# Weighing a facet with a vapour gauge

The model is a cubic crystal with given surface energies, shaped by the Wulff construction: each facet lies at a distance $h$ from the centre proportional to its energy $\gamma$.

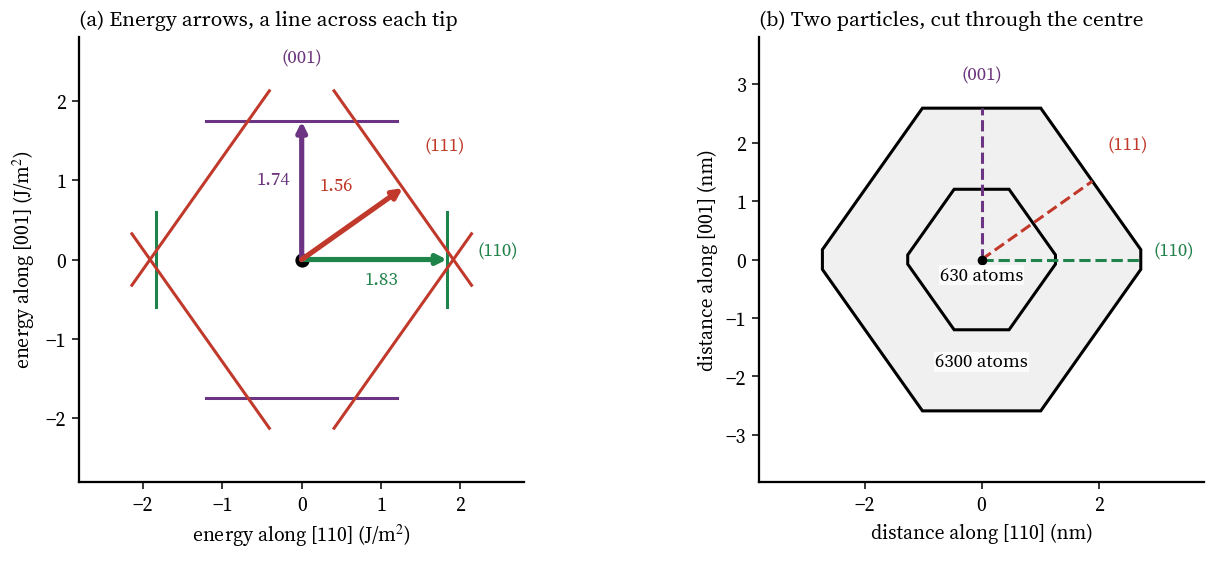

**1. How much may the (110) energy rise, the others fixed, before that facet disappears?**

In (a), follow the two red lines on the right to their crossing on the horizontal axis. The green line cuts off the corner only while it stays inside that crossing. The gap is less than 0.1 J/m², so an increase of about 4% removes the facet.

**2. An image gives distances. What turns them into absolute energies?**

Doubling every $\gamma$ leaves the outline unchanged, so the image fixes only ratios. The equilibrium vapour pressure $p$ supplies the scale:

$$\gamma=\frac{h\,k_BT\ln(p/p_\text{bulk})}{2\Omega}$$

Here $\Omega=0.0118$ nm³ is the atomic volume. For the 6300-atom particle at 675 K, the model gives $p/p_\text{bulk}=5.5$, hence $k_BT\ln 5.5\approx0.099$ eV. The red dashed line in (b) ends near (1.9, 1.3) nm, so $h\approx2.3$ nm and $\gamma\approx9.6$ eV/nm², or 1.5 J/m². Check this against the red arrow in (a).

**3. Can the smaller particle's pressure be predicted without any surface energy?**

Yes. At fixed $\gamma$ and $T$, $\ln(p/p_\text{bulk})$ varies as $1/h$. Ten times fewer atoms shrink every distance by $10^{1/3}=2.15$, which the heights of the two flat tops confirm. This length ratio becomes an exponent: $5.5^{2.15}\approx39$.

**4. Where does the outline itself warn against trusting that 39?**

Look at the short vertical edge at the far right of the inner outline. It is under 0.2 nm long, while $\Omega^{1/3}\approx0.23$ nm. A facet narrower than one atom cannot have the surface energy of an extended plane. The construction also assigns no separate energy to edges and corners, whose share grows as the particle shrinks. The factor 39 is therefore a continuum estimate.

Time and hardware: the calculation behind this took 0.15 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
